When electrons repel each other, perturbation theory corrects their energy order by order. In a two-dimensional electron gas on a uniform neutralizing background, one family of corrections, the ring terms, can also be summed to all orders. This lets us ask when it pays to add one more order. Let $k_F$ be the radius of the filled disc of momenta, $q$ the momentum that two electrons exchange, and $Q=q/k_F$. The density is set by $r_s$, the radius of the circle that holds one electron on average. The curves use free-particle energies and leave out exchange corrections, so "error" here means distance from the full ring sum, not from the exact energy.

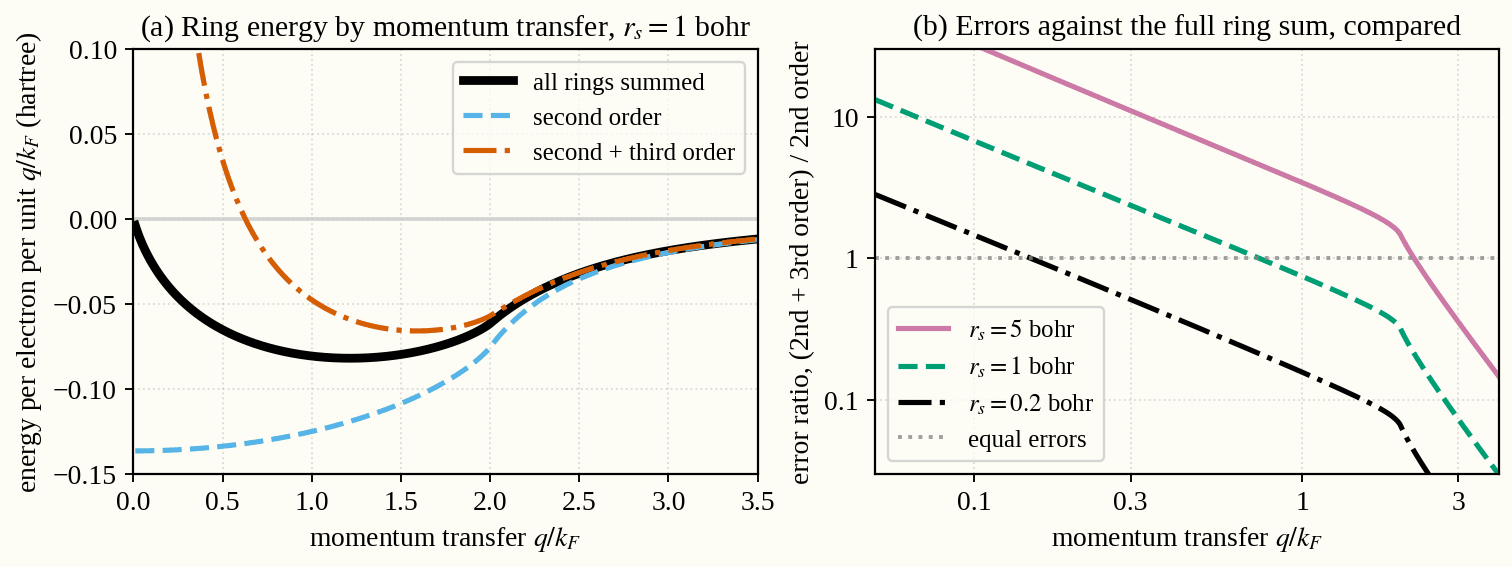

Start at $Q=1$ in panel (a). The second-order curve lies below the black one and the third-order curve above it, with the third-order curve somewhat closer. Move left and the order of merit reverses: the orange curve climbs through zero and leaves the panel, while the blue one stays finite. Panel (b) turns this contest into a single number. Below the dotted line, adding the third order helps; above it, stopping at second order is better.

Now read off where the teal and the black curves in panel (b) cross the dotted line, and divide the larger $Q$ by the smaller. The result is close to 5, which is also the ratio of the two $r_s$ values. The reason lies in how the rings add up. At each frequency they form the series

$$\ln(1+x)-x=-\frac{x^2}{2}+\frac{x^3}{3}-\dots,$$

where $x$ is the interaction multiplied by the gas's response. At zero frequency and for $Q<2$, $x=\sqrt2\,r_s/Q$, with $r_s$ in bohr. At small $Q$, density and momentum enter the whole comparison only through $r_s/Q$, so the crossing moves in proportion to $r_s$.

The pink curve shows where this rule ends. Five times the teal crossing would lie beyond $Q=3$, but the pink curve crosses much earlier, shortly after its bend at $Q=2$. A momentum transfer larger than the diameter of the filled disc cannot carry an electron from one point of its edge to another, so every excitation costs a finite energy. The low-frequency response then drops, $x$ falls faster than $1/Q$, and the third order becomes useful sooner than the rule predicts.

The formula for $x$ also says something about $Q=1$ in panel (a). There $r_s=1$ bohr, so $x=\sqrt2$ at zero frequency. The logarithm's series converges only up to $x=1$, so carrying on to ever higher orders would fail. Yet the third order brings an improvement. One more term can help even in a series that diverges.

An improvement at one $Q$ does not guarantee a better total, which is the area between a curve and the zero line. Look at the gap between the orange and blue curves, which is the third-order term itself. It is about 0.08 hartree at $Q=1$ and about 0.17 hartree at $Q=0.5$: half the momentum, roughly twice the gap. Continue halving $Q$, and each new strip is half as wide and about twice as tall as the one before. Every strip adds nearly the same area, and there are infinitely many strips before $Q=0$. The third-order total is infinite.

Each choice therefore has its place. Second plus third order is the more accurate truncation at large momentum transfer, and its range grows as the gas becomes denser. Second order alone is the better truncation at small transfer and gives a finite total, although at the left edge of panel (a) it still misses the black curve's fall to zero. To follow the ring energy through all momenta, long wavelengths included, one needs the full sum.